# Inferring the sizing of an asymmetric NAND2 gate

**Model.** In a model 65 nm adder, the late carry drives input $a$ of a NAND2 gate and an earlier signal drives input $b$. Resistance is taken as inversely proportional to transistor width and gate capacitance as proportional to it, with one capacitance per width for all transistors. The reference inverter has pull-down width 1 and pull-up width $\mu$, which give equal resistances $R$.

The series pull-down resistances are $(1-s)R$ for $a$ and $sR$ for $b$, with $0<s<1$, so they add up to $R$. The widths are then $1/(1-s)$ and $1/s$. Each parallel pull-up has width $\mu$. Logical effort is input capacitance divided by that of the inverter with equal drive resistance:

$$g_a=\frac{1/(1-s)+\mu}{1+\mu},\qquad g_b=\frac{1/s+\mu}{1+\mu}.$$

**Trade-off.** Subtracting 1 from each gives

$$g_a-1=\frac{1}{1+\mu}\,\frac{s}{1-s},\qquad g_b-1=\frac{1}{1+\mu}\,\frac{1-s}{s}.$$

Both are positive, so $g_a$ stays above the inverter value 1 and approaches it as $s\to0$. Their product is $1/(1+\mu)^2$ for every $s$. Two positive numbers with a fixed product have the least sum when they are equal, so $g_a+g_b$ is least at $s=1/2$, where it is $2+2/(1+\mu)$.

## Problem

One input switches while the other is held high. The delay is $d=\tau(gh+p)$, where $h$ is the load capacitance divided by the capacitance of the switching input, and $p$ doesn't depend on $h$. The slopes $k=\partial d/\partial h$ below were made up for this exercise and rounded as data are.

| Switching input | Slope (ps) |
|---|---|
| inverter, $k_0$ | 5.02 |
| NAND2 input $a$, $k_a$ | 5.56 |
| NAND2 input $b$, $k_b$ | 10.03 |

Each slope has an independent standard uncertainty $u=$ 0.02 ps, rounding included. Find $s$ and $\mu$ with their uncertainties.

## Solution

The inverter has $g=1$, so $k_0=\tau$, $k_a=\tau g_a$ and $k_b=\tau g_b$. Let $x=k_a-k_0$ and $y=k_b-k_0$. The ratio and the product of the two excess efforts give

$$\frac{s}{1-s}=\sqrt{\frac{x}{y}},\qquad s=\frac{\sqrt x}{\sqrt x+\sqrt y},\qquad \mu=\frac{k_0}{\sqrt{xy}}-1.$$

**Errors.** To first order in the data errors,

$$\delta s=\frac{s(1-s)}{2}\left[\frac{\delta k_a}{x}-\frac{\delta k_b}{y}-\left(\frac1x-\frac1y\right)\delta k_0\right],$$

$$\delta\mu=(1+\mu)\left[\left(\frac1{k_0}+\frac1{2x}+\frac1{2y}\right)\delta k_0-\frac{\delta k_a}{2x}-\frac{\delta k_b}{2y}\right].$$

The error $\delta k_0$ enters both $x$ and $y$, so its terms are collected before squaring. Independent errors then give

$$\sigma_s=\frac{s(1-s)u}{2}\sqrt{\frac1{x^2}+\frac1{y^2}+\left(\frac1x-\frac1y\right)^2},$$

$$\sigma_\mu=(1+\mu)u\sqrt{\left(\frac1{k_0}+\frac1{2x}+\frac1{2y}\right)^2+\frac1{4x^2}+\frac1{4y^2}}.$$

**Values.**

- $s=$ 0.247 ± 0.005
- $\mu=$ 2.05 ± 0.09

A nominal layout share of 0.25 lies within one standard uncertainty of the inferred $s$.

The efforts are $g_a=$ 1.11 and $g_b=$ 2.00. A symmetric gate with the inferred $\mu$ has effort 1.33 at both inputs. The sizing therefore lowers the effort seen by the carry by 0.220 and raises that of the other input by 0.670.

The efforts $g_a$ and $g_b$ are compared in the plot as $s$ varies, with $\mu$ held at the inferred 2.05. They cross at $s=1/2$, at the effort of the symmetric gate. At the inferred $s$, $g_a$ lies a little below that level and $g_b$ much farther above it.

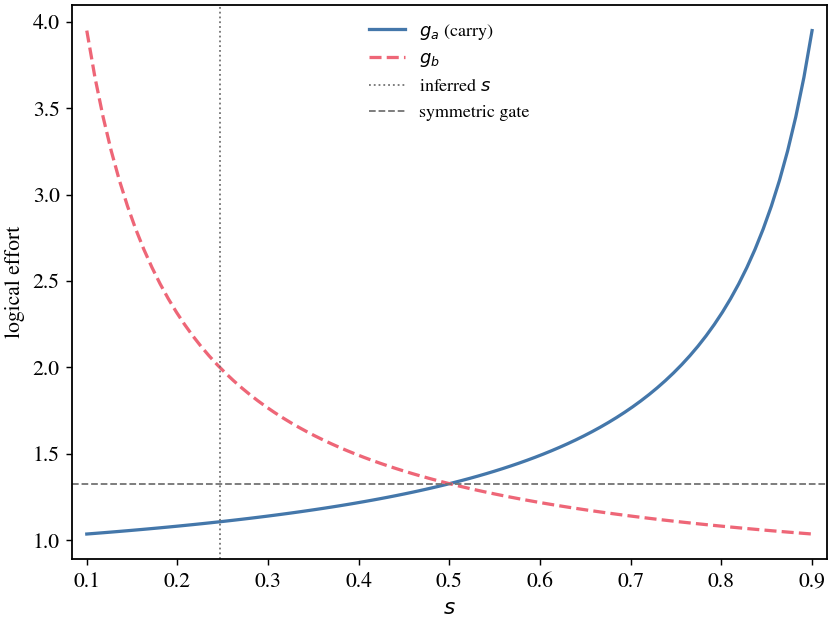

